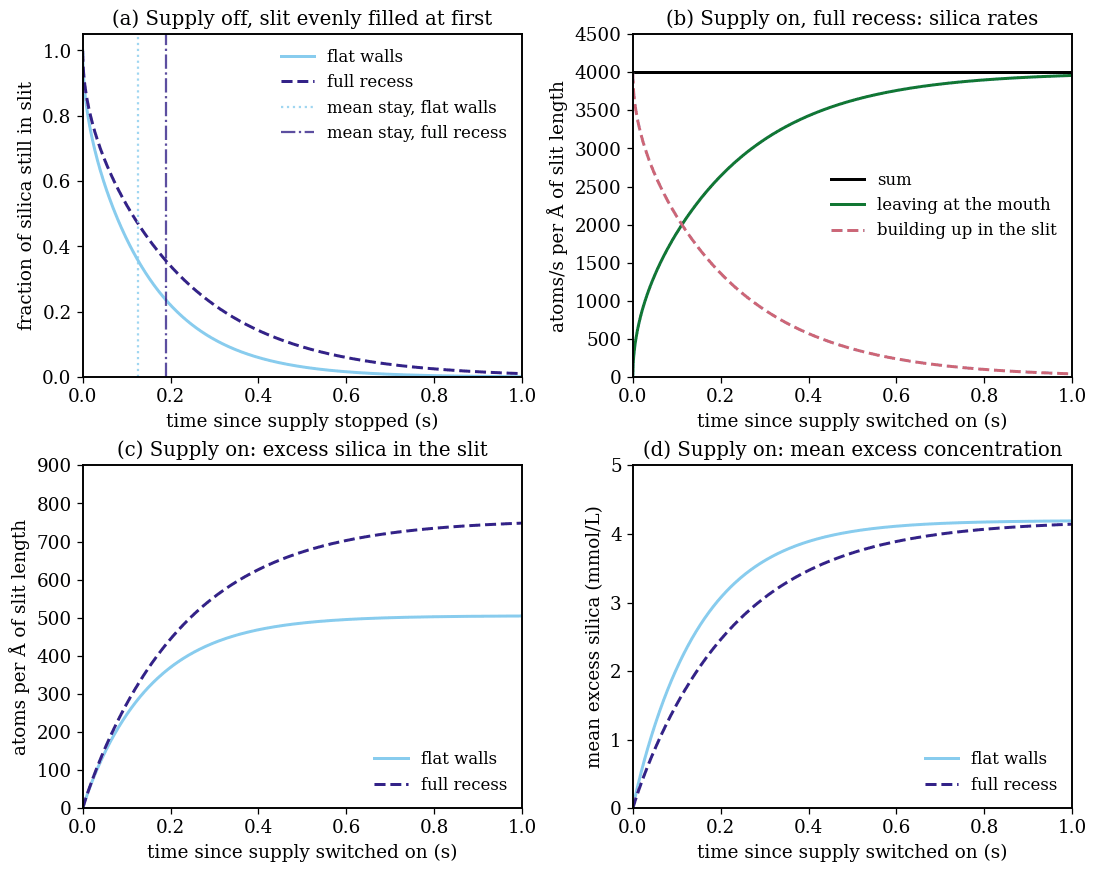

The slit is 10 µm deep and closed at the bottom. Etching nitride in its walls releases silica into hot phosphoric acid, and the silica diffuses out to a well-stirred bath. The curves come from a one-dimensional diffusion model with round parameters, in which all silica stays dissolved. "Excess" means above the bath value.

Panels (b) to (d) can be read about this well:

| Quantity | Flat walls | Full recess |
|---|---|---|
| Supply $S$, black line in (b), atoms/s per Å | same as full recess | 4000 ± 50 |
| Amount $N$ at 1 s, from (c), atoms per Å | 505 ± 10 | 750 ± 10 |
| Mean excess at 1 s, from (d), mmol/L | 4.2 ± 0.05 | 4.15 ± 0.05 |
| Quotient $N/S$, s | 0.126 ± 0.004 | 0.188 ± 0.005 |

Panel (b) is drawn for the recessed slit only. That the flat one has the same supply shows in (c), where both curves leave the origin with the same slope.

**A count that gives a time**

The last row is a time, obtained by dividing a stock by a flow. Compare it with the places where the two vertical lines in (a) meet the time axis. Those lines come from a different experiment: fill the slit evenly, stop the supply, and average how long the silica stays.

The two routes are tied together by the ages of the atoms. Let $M(t)$ be the fraction still in the slit a time $t$ after release, which is the curve in (a). Under steady supply, the silica now present is what remains of every earlier delivery:

$$N_\infty = S\int_0^\infty M(t)\,dt = S\,\bar t .$$

The area under the decay curve is the mean stay $\bar t$, whatever the shape of the decay.

The recessed slit has not quite finished filling at 1 s, and (b) supplies the correction. The dashed curve falls from about 570 to 240 atoms/s between 0.4 and 0.6 s, so its decay time is $0.2/\ln(570/240)\approx0.23$ s. About 40 atoms/s are still building up at 1 s, which leaves $40\times0.23\approx9$ atoms per Å to come. The quotient becomes $759/4000\approx0.190$ s. Check it against the dash-dotted line.

**Which time belongs in the product**

The 0.23 s just found is what a fit to the late decay would give. Multiplied by the supply, it predicts 920 atoms per Å, about a fifth too many. The tail describes silica that has survived the early losses, while the stock also counts atoms released near the mouth, many of which leave quickly. Their exit makes the steep start of both curves in (a).

The starting distribution matters for the same reason. The product works with (a) because the slit there is evenly filled, just as etching releases silica evenly over the depth. Suppose instead that the supply is stopped after the steady state has been reached. The silica is then concentrated towards the bottom, with a profile proportional to $L^2-y^2$, where $L$ is the depth and $y$ the height above the bottom. The mean time to leave from height $y$ is also proportional to $L^2-y^2$. Weighting one by the other gives a mean clearing time longer than $\bar t$ by

$$\frac{\int_0^1(1-u^2)^2du}{\left[\int_0^1(1-u^2)\,du\right]^2}=\frac{8/15}{4/9}=\frac65,\qquad u=\frac yL .$$

An etch-stop experiment started from the steady state would therefore overestimate the stock by 20% if its mean clearing time were put into $S\bar t$.

**Half as much again, at the same concentration**

Between the columns, the amount and the quotient both grow by a factor of about 1.5, while the concentration hardly differs. The recesses raise the liquid volume by the same factor of 1.5. They act as side pockets where silica spends time without getting nearer the mouth. The longer stay enlarges the stock, the pockets dilute it, and the two effects cancel in the steady concentration. What remains in (d) is a delay: follow the two curves at 0.2 s, then at 1 s.

These concentrations are of the same order as silica solubilities quoted for phosphoric acid near 160 °C. If silica deposited on the walls, $N/S$ would still give the mean time spent in solution, but no longer the time needed to diffuse out.